\section*{Facet width on a curved isotherm: the shallow-cap assumption}

A flat facet normal to the growth axis cuts a cap off a melting isotherm that bulges into the melt. If $R$ is the radius of the isotherm, $G$ the temperature gradient normal to it and $\Delta T$ the greatest undercooling on the facet, the width of the facet is
\begin{equation}
w_0=\sqrt{\frac{8R\,\Delta T}{G}}, \qquad w_0\ll R .
\label{eq:simple}
\end{equation}
The condition $w_0\ll R$ says that the cap is shallow. It enters the derivation twice, once through the geometry and once through the temperature field, and both places contribute to the first correction.

\subsection*{Model and conventions}

The model is an indium antimonide crystal pulled from its melt along $[111]$, with a circular $(111)$ facet centred on the axis. Its premises are these.
\begin{itemize}
\item The isotherms near the interface are concentric spheres. Their centre lies on the axis, on the crystal side, and $r$ is the distance from it. The melting isotherm is $r=R$, and temperature rises with $r$.
\item Outside the facet, the interface follows the melting isotherm. The facet therefore ends where its plane meets $r=R$.
\item The lens between the facet and the melting isotherm is undercooled melt. Heat crosses it by steady conduction with constant conductivity, and the facet leaves the prescribed spherical field unchanged.
\item $G$ is the gradient $dT/dr$ in the melt at $r=R$, and undercooling is counted positive: $\Delta T=T_m-T$ at the coldest point of the facet.
\end{itemize}
The centre of the facet is its point of smallest $r$, so the greatest undercooling occurs there. Let $d$ be the depth of the facet plane behind the top of the melting isotherm. The centre of the facet then lies at $r=R-d$.

\subsection*{Where the assumption enters}

\paragraph{First place: the chord.} A plane at depth $d$ cuts the sphere in a circle of diameter $w$, with
\begin{equation}
d=R-\sqrt{R^2-\frac{w^2}{4}}
=\frac{w^2}{8R}+\frac{w^4}{128R^3}+\dots
\label{eq:chord}
\end{equation}
The shallow-cap formula keeps the first term.

\paragraph{Second place: the gradient.} The shallow-cap formula also sets $\Delta T=Gd$, which treats the gradient as uniform through the lens. Steady conduction between spherical isotherms requires
\begin{equation}
\frac{d}{dr}\left(r^2\frac{dT}{dr}\right)=0 .
\end{equation}
With $T=T_m$ and $dT/dr=G$ at $r=R$, the solution is
\begin{equation}
T=T_m+GR\left(1-\frac{R}{r}\right),\qquad
\frac{dT}{dr}=G\,\frac{R^2}{r^2}.
\label{eq:field}
\end{equation}
The gradient grows towards the crystal because the same heat flow passes through smaller spheres. At the centre of the facet this gives
\begin{equation}
\Delta T=\frac{GRd}{R-d}=Gd\left(1+\frac{d}{R}+\dots\right).
\label{eq:under}
\end{equation}
Keeping $w^2/(8R)$ in (\ref{eq:chord}) and $Gd$ in (\ref{eq:under}) gives $\Delta T=Gw^2/(8R)$, which is (\ref{eq:simple}).

\subsection*{The first correction}

Now keep the next term in both places. Since $d=w^2/(8R)$ to leading order, the term $d^2/R$ from (\ref{eq:under}) is $w^4/(64R^3)$. Adding the chord term gives
\begin{equation}
\frac{\Delta T}{G}
=\frac{w^2}{8R}+\frac{w^4}{128R^3}+\frac{w^4}{64R^3}+\dots
=\frac{w^2}{8R}\left(1+\frac{3w^2}{16R^2}+\dots\right).
\label{eq:forward}
\end{equation}
Multiply by $8R$. The left side becomes $w_0^2$, so
\begin{equation}
w_0^2=w^2\left(1+\frac{3w^2}{16R^2}+\dots\right).
\end{equation}
To this order $w$ may be replaced by $w_0$ inside the bracket. Solving for $w$ and expanding the square root gives
\begin{equation}
w= w_0\left(1-\frac{3w_0^2}{32R^2}+\dots\right)
= w_0\left(1-\frac{3}{4}\varepsilon+\dots\right),
\qquad \varepsilon=\frac{\Delta T}{GR}.
\label{eq:first}
\end{equation}
The two forms agree because $w_0^2=8R^2\varepsilon$. The correction is negative: the facet is narrower than the shallow-cap formula says. The chord contributes $-\varepsilon/4$ and the rising gradient $-\varepsilon/2$. Correcting the geometry alone would therefore recover one third of the first correction.

The premises also allow a closed result, which checks the expansion. Equation (\ref{eq:under}) gives $R-d=R/(1+\varepsilon)$, and the chord of the sphere is then
\begin{equation}
w=2\sqrt{R^2-(R-d)^2}
=2R\sqrt{1-\frac{1}{(1+\varepsilon)^2}}
=w_0\,\frac{\sqrt{1+\varepsilon/2}}{1+\varepsilon}.
\label{eq:closed}
\end{equation}
Its expansion for small $\varepsilon$ begins with $1-3\varepsilon/4$, in agreement with (\ref{eq:first}).

\subsection*{Size in the indium antimonide model}

Take an assumed isotherm radius of 50~mm, an assumed gradient of 1~K/mm, an assumed greatest undercooling of 2~K and an assumed crystal diameter of 50~mm. The small parameter is $\varepsilon=$ 0.0400, and the ratio $w_0/R$ is 0.566. The widths are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Treatment & Width (mm) & Reduction from $w_0$ (\%)\\
\hline
Shallow cap, (\ref{eq:simple}) & 28.28 & 0\\
Full chord, uniform gradient & 28.00 & 1.01\\
First correction, (\ref{eq:first}) & 27.44 & 3\\
Closed result, (\ref{eq:closed}) & 27.47 & 2.89\\
\hline
\end{tabular}
\end{center}

The second row uses $d=\Delta T/G$ in the full chord $w=2\sqrt{2Rd-d^2}$. All four widths are smaller than the crystal diameter, so the facet fits inside the crystal. The first correction removes 0.849~mm from the width. It differs from the closed result by 0.031~mm.

At fixed $\Delta T$ and $G$, the fractional correction $3\Delta T/(4GR)$ falls as $1/R$, so a flatter isotherm makes the shallow-cap formula more accurate. For a chosen tolerance of 1\% on the first correction, the required radius is
\begin{equation}
R=\frac{3\,\Delta T}{4G\,p},
\end{equation}
where $p$ is the tolerance as a fraction. With the assumed gradient and undercooling this gives 150 mm. The facet is then 49.0 mm wide by (\ref{eq:simple}), which still fits inside the assumed diameter.

The reduction of the facet width from $w_0$ is plotted against the isotherm radius, with $G$ held at 1 K/mm and $\Delta T$ at 2 K. It shrinks as the isotherm flattens, and the first correction slightly overstates the closed result, most visibly at small $R$. The full chord with a uniform gradient accounts for only about a third of the reduction over the whole range.

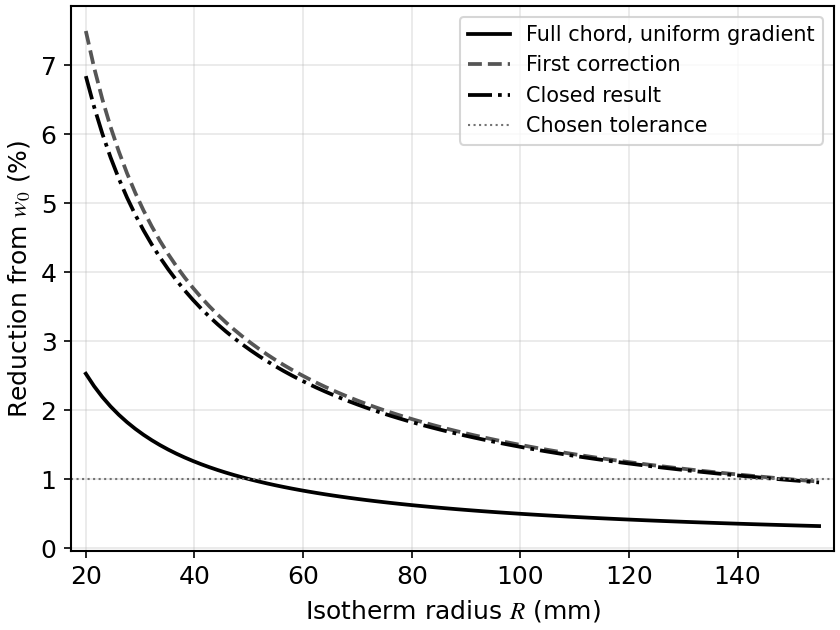

\subsection*{Reading undercooling from a facet}

The correction matters more when the formula is used backwards, to find $\Delta T$ from a width. Equation (\ref{eq:forward}) shows that the shallow-cap estimate $Gw^2/(8R)$ must be raised by the fraction $3w^2/(16R^2)$. This is twice the fractional correction to the width at the same leading order, because the undercooling depends on the square of the width. Solving (\ref{eq:closed}) for the undercooling gives
\begin{equation}
\Delta T=GR\left[\left(1-\frac{w^2}{4R^2}\right)^{-1/2}-1\right].
\label{eq:inverse}
\end{equation}
Suppose that a facet in the same model has a width of 28~mm. The shallow-cap estimate is 1.96~K. The first correction raises it to 2.08~K, and (\ref{eq:inverse}) gives 2.08~K. The shallow-cap estimate is therefore low by 0.123~K, or 5.92\% of the closed value.